\section*{Second-order spin--orbit contribution to $\lambda$ in $\pi^2\;{}^3\Sigma^-$ states}

\textbf{Conventions.} The quantum numbers of one electron along the molecular axis are $m_l$ (orbital), $m_s$ (spin) and $\omega=m_l+m_s$, with $\Omega=\sum_i\omega_i$. Spin operators are in units of $\hbar$. The letters $a$, $\Delta$ and $\lambda$ denote energies, and their numerical values are given as wavenumbers, that is, divided by $hc$. The orbitals $\pi_+$ and $\pi_-$ have $m_l=+1$ and $-1$, and $|\,\cdot\;\cdot\,|$ is a normalised two-electron determinant.

\textbf{Model.} Two electrons occupy one $\pi$ shell, and all other shells are closed. The spin-free Hamiltonian $H_0$ puts ${}^3\Sigma^-$ at energy $0$ and ${}^1\Sigma^+$ at $\Delta>0$. The spin--orbit operator is an effective one-electron operator,
\begin{equation}
H_{SO}=\sum_i\left[A_z(i)s_z(i)+\tfrac12A_+(i)s_-(i)+\tfrac12A_-(i)s_+(i)\right],
\qquad \langle\pi_\pm|A_z|\pi_\pm\rangle=\pm a ,
\end{equation}
where $A_z$ conserves $m_l$ and $A_\pm$ changes it by $\pm1$. States outside $\pi^2$ and the magnetic dipole interaction between the electron spins are left out, so the result is the contribution $\lambda_{SO}$ that arises within the configuration.

\subsection*{Problem 1. Spin--orbit energies of the determinants}
Find the matrix of $H_{SO}$ in the six determinants of $\pi^2$.

\textbf{Solution.} Two orbitals of the $\pi$ shell differ in $m_l$ by $0$ or $\pm2$. The operators $A_\pm$ change $m_l$ by one, so their matrix elements within the shell vanish. What remains is $A_zs_z$, which is diagonal in the spin orbitals:
\begin{equation}
\varepsilon(\pi_+\alpha)=\varepsilon(\pi_-\beta)=+\frac a2,\qquad
\varepsilon(\pi_+\beta)=\varepsilon(\pi_-\alpha)=-\frac a2 .
\end{equation}
For $a>0$ the upper pair has $|\omega|=3/2$ and the lower pair $|\omega|=1/2$, so $a$ is the splitting of a single $\pi$ electron. In a closed shell each orbital holds one $\alpha$ and one $\beta$ electron, and their contributions cancel. The matrix is therefore diagonal, with these entries:
\begin{equation}
\begin{array}{lcc}
\text{determinant} & \Omega & \langle H_{SO}\rangle\\
\hline
|\pi_+\alpha\;\pi_+\beta| & +2 & 0\\
|\pi_-\alpha\;\pi_-\beta| & -2 & 0\\
|\pi_+\alpha\;\pi_-\alpha| & +1 & 0\\
|\pi_+\beta\;\pi_-\beta| & -1 & 0\\
D_1=|\pi_+\alpha\;\pi_-\beta| & 0 & +a\\
D_2=|\pi_+\beta\;\pi_-\alpha| & 0 & -a
\end{array}
\end{equation}

\subsection*{Problem 2. The coupling of triplet and singlet}
Form the ${}^3\Sigma^-$ and ${}^1\Sigma^+$ states with $\Omega=0$, show that both are $0^+$, and find their coupling.

\textbf{Solution.} Take the sum and the difference of the two determinants,
\begin{equation}
|T_0\rangle=\frac{D_1+D_2}{\sqrt2},\qquad |S\rangle=\frac{D_1-D_2}{\sqrt2}.
\end{equation}
Written out, with electron 1 first in each product, they are
\begin{equation}
\begin{aligned}
|T_0\rangle&=\tfrac12(\pi_+\pi_--\pi_-\pi_+)(\alpha\beta+\beta\alpha),\\
|S\rangle&=\tfrac12(\pi_+\pi_-+\pi_-\pi_+)(\alpha\beta-\beta\alpha).
\end{aligned}
\end{equation}
The spin factors are those of a triplet with $M_S=0$ and of a singlet. A reflection in a plane that contains the axis exchanges $\pi_+$ and $\pi_-$. The spatial factor of $T_0$ changes sign and that of $S$ does not, which identifies ${}^3\Sigma^-$ and ${}^1\Sigma^+$.

With a suitable choice of plane and phase, the same reflection takes $\alpha\to\beta$ and $\beta\to-\alpha$ in spin space. The triplet factor $\alpha\beta+\beta\alpha$ then changes sign, while the singlet factor is unchanged. The complete functions are both even, so both states are $0^+$ and symmetry allows them to mix. From the table of Problem 1,
\begin{equation}
\langle T_0|H_{SO}|S\rangle=\tfrac12\left[a-(-a)\right]=a,\qquad
\langle T_0|H_{SO}|T_0\rangle=\langle S|H_{SO}|S\rangle=\tfrac12(a-a)=0 .
\end{equation}
A change of phase of $S$ reverses the sign of the coupling. The energies below depend on $a^2$ and are unaffected.

\subsection*{Problem 3. The levels and the mixing}
Find the energy difference between the $\Omega=1$ and the lower $0^+$ level, and the singlet weight in the latter.

\textbf{Solution.} The table contains one determinant with $\Omega=+1$ and one with $\Omega=-1$. They are the $M_S=\pm1$ components of ${}^3\Sigma^-$, have no partner within $\pi^2$, and stay at $E(1)=0$. In the basis $(T_0,S)$ the $0^+$ block is
\begin{equation}
H(0^+)=\begin{pmatrix}0&a\\a&\Delta\end{pmatrix},\qquad
E^2-\Delta E-a^2=0,\qquad
E_\pm=\frac{\Delta\pm\sqrt{\Delta^2+4a^2}}2 .
\end{equation}
The lower root is the $0^+$ component of the triplet, pushed down by the singlet. Call the resulting splitting $\epsilon$:
\begin{equation}
\epsilon\equiv E(1)-E_-=\frac{\sqrt{\Delta^2+4a^2}-\Delta}2 .
\end{equation}
Since the roots sum to $\Delta$, the upper level lies at $E_+=\Delta+\epsilon$. Their product is $-a^2$, which gives
\begin{equation}
a^2=\epsilon(\Delta+\epsilon)=\left[E(1)-E_-\right]\left[E_+-E(1)\right].
\end{equation}
Thus $|a|$ is the geometric mean of the two separations on either side of the $\Omega=1$ level.

For $a\neq0$, the first row of the eigenvalue equation for $E_-=-\epsilon$ gives the coefficient ratio $c_S/c_T=-\epsilon/a$. The singlet weight is therefore
\begin{equation}
w_S=\frac{\epsilon^2}{a^2+\epsilon^2}=\frac{\epsilon}{\Delta+2\epsilon},
\end{equation}
where the last step uses $a^2=\epsilon(\Delta+\epsilon)$.

\subsection*{Problem 4. From the splitting to $\lambda$}
The effective Hamiltonian of the triplet is defined, apart from a common shift, as
\begin{equation}
H_{\rm eff}=\tfrac23\lambda\left(3S_z^2-\mathbf S^2\right).
\end{equation}
Express $\lambda_{SO}$ through $a$ and $\Delta$.

\textbf{Solution.} For $S=1$, $\mathbf S^2=2$. The components $M_S=\pm1$ have energy $\tfrac23\lambda$, and $M_S=0$ has $-\tfrac43\lambda$. Their difference is $2\lambda$. In a $\Sigma$ state $|\Omega|=|M_S|$, so this difference is to be matched to $\epsilon$:
\begin{equation}
2\lambda_{SO}=\epsilon=\frac{\sqrt{\Delta^2+4a^2}-\Delta}2,\qquad
\lambda_{SO}=\frac{\sqrt{\Delta^2+4a^2}-\Delta}4 .
\end{equation}
For $a\neq0$ the root exceeds $\Delta$. Hence $\lambda_{SO}>0$ for either sign of $a$, and $0^+$ lies below $\Omega=1$.

\subsection*{Problem 5. The two coupling limits}
Expand $2\lambda_{SO}$ for $|a|/\Delta\to0$, Hund's case (a), and for $\Delta/|a|\to0$, case (c). At which $|a|/\Delta$ does the second-order formula exceed the full one by 10\,\%?

\textbf{Solution.} In case (a), $\sqrt{1+u}=1+u/2-u^2/8+\dots$ with $u=4a^2/\Delta^2$ gives
\begin{equation}
2\lambda_{SO}=\frac{a^2}{\Delta}-\frac{a^4}{\Delta^3}+\dots,\qquad
\lambda_{SO}\to\frac{a^2}{2\Delta}.
\end{equation}
The leading term agrees with second-order perturbation theory, which lowers $T_0$ by $|\langle S|H_{SO}|T_0\rangle|^2/\Delta$ and leaves $\Omega=1$ in place.

In case (c), factor $2|a|$ out of the root:
\begin{equation}
2\lambda_{SO}=|a|-\frac\Delta2+\frac{\Delta^2}{8|a|}+\dots
\end{equation}
For $a>0$ and $\Delta\to0$ the lower $0^+$ state becomes $D_2$, with both electrons in $|\omega|=1/2$. The $\Omega=1$ state has one electron in $|\omega|=1/2$ and one in $|\omega|=3/2$. The splitting $a$ is then the energy needed to raise one electron.

For the error of the second-order formula, divide $a^2=\epsilon(\Delta+\epsilon)$ by $\epsilon\Delta$:
\begin{equation}
\frac{a^2/\Delta}{2\lambda_{SO}}=1+\delta,\qquad
\delta=\frac{2\lambda_{SO}}\Delta,\qquad
\frac{|a|}\Delta=\sqrt{\delta(1+\delta)} .
\end{equation}
The second-order value is thus too large for every $a\neq0$. An excess of 10\,\% is reached at $|a|/\Delta=$ 0.332.

How does the splitting pass from case (a) to case (c) as the spin–orbit coupling grows? The full $2\lambda_{SO}$ is plotted against $|a|$, both in units of $\Delta$ and on logarithmic axes, together with the leading terms $a^2/\Delta$ and $|a|$ of the two limits. The full curve stays below both terms, leaves the quadratic one near the marked ratio, where the excess is 10\,\%, and bends over towards the linear one beyond the crossing of the two at $|a|=\Delta$.

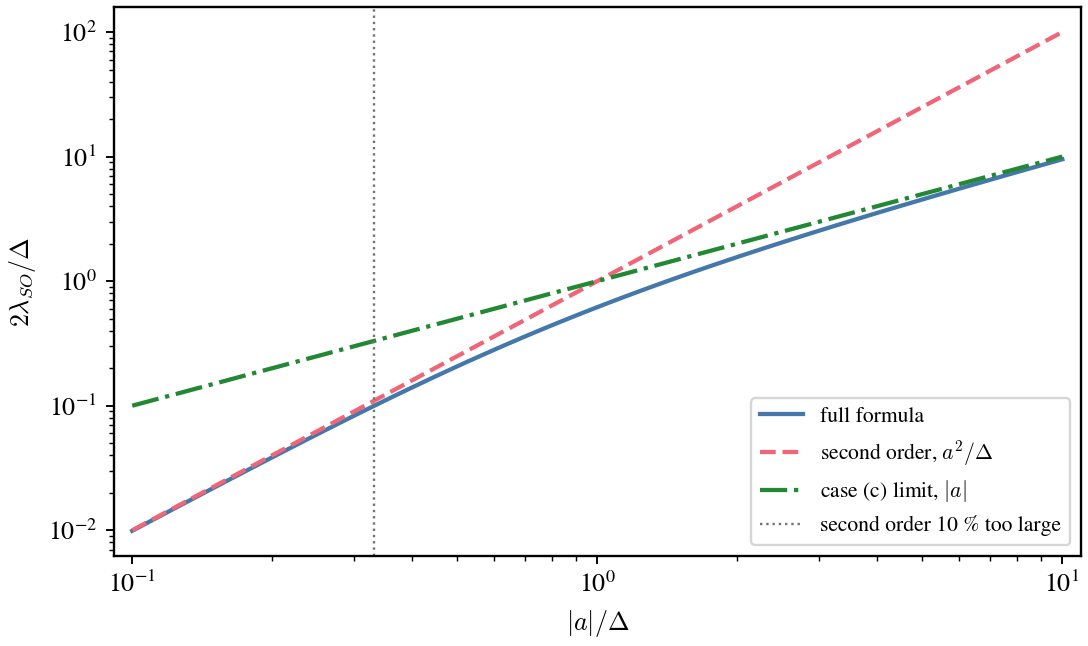

\subsection*{Problem 6. Application to O$_2$: $X\,{}^3\Sigma_g^-$ and $b\,{}^1\Sigma_g^+$}
Treat $X$ and $b$ of O$_2$ as the two $\Sigma$ states of one $\pi_g^2$ configuration. Take an assumed spin-free separation $\Delta=$ 13000 cm$^{-1}$ and an assumed spin--orbit parameter $a=$ 200 cm$^{-1}$. Find $\lambda_{SO}$, compare it with second order, and find the singlet weight in $X$ and the position of $b$.

\textbf{Solution.} The product of two $g$ orbitals is $g$, so $X(0^+)$ and $b(0^+)$ are both $0_g^+$ and the block of Problem 3 applies. The ratio is $a/\Delta=$ 0.0154, which lies below the limit found in Problem 5. The full formula gives
\begin{equation}
2\lambda_{SO}=\frac{\sqrt{\Delta^2+4a^2}-\Delta}{2},
\end{equation}
that is, $2\lambda_{SO}=$ 3.0762 cm$^{-1}$, or 0.381 meV as an energy. Hence $\lambda_{SO}=$ 1.5381 cm$^{-1}$.

The second-order formula $a^2/\Delta$ gives 3.0769 cm$^{-1}$ for the same splitting. Its relative excess is $\delta=2\lambda_{SO}/\Delta=$ 2.37 × 10⁻⁴.

The singlet weight in the lower $0_g^+$ level is
\begin{equation}
w_S=\frac{2\lambda_{SO}}{\Delta+4\lambda_{SO}},
\end{equation}
which evaluates to 2.37 × 10⁻⁴. This is the fraction of $b\,{}^1\Sigma_g^+$ character in $X(0_g^+)$, while $X(1_g)$ has none within the model.

The $b$ level is pushed up by the amount by which $X(0_g^+)$ is pushed down. Measured from $X(0_g^+)$ it lies at $\Delta+4\lambda_{SO}=$ 13006.15 cm$^{-1}$, and measured from $X(1_g)$ at $\Delta+2\lambda_{SO}=$ 13003.08 cm$^{-1}$. As a check, the geometric mean of $2\lambda_{SO}$ and the latter separation returns 200.0 cm$^{-1}$, the assumed $a$.

These numbers belong to the two-state model with its assumed $\Delta$ and $a$. In the case (a) limit the result reads
\begin{equation}
E(X,1_g)-E(X,0_g^+)=2\lambda_{SO}\simeq\frac{a^2}{E(b)-E(X)},
\end{equation}
with the spin-free energies in the denominator. At fixed $\Delta$, doubling $a$ multiplies this leading term by four.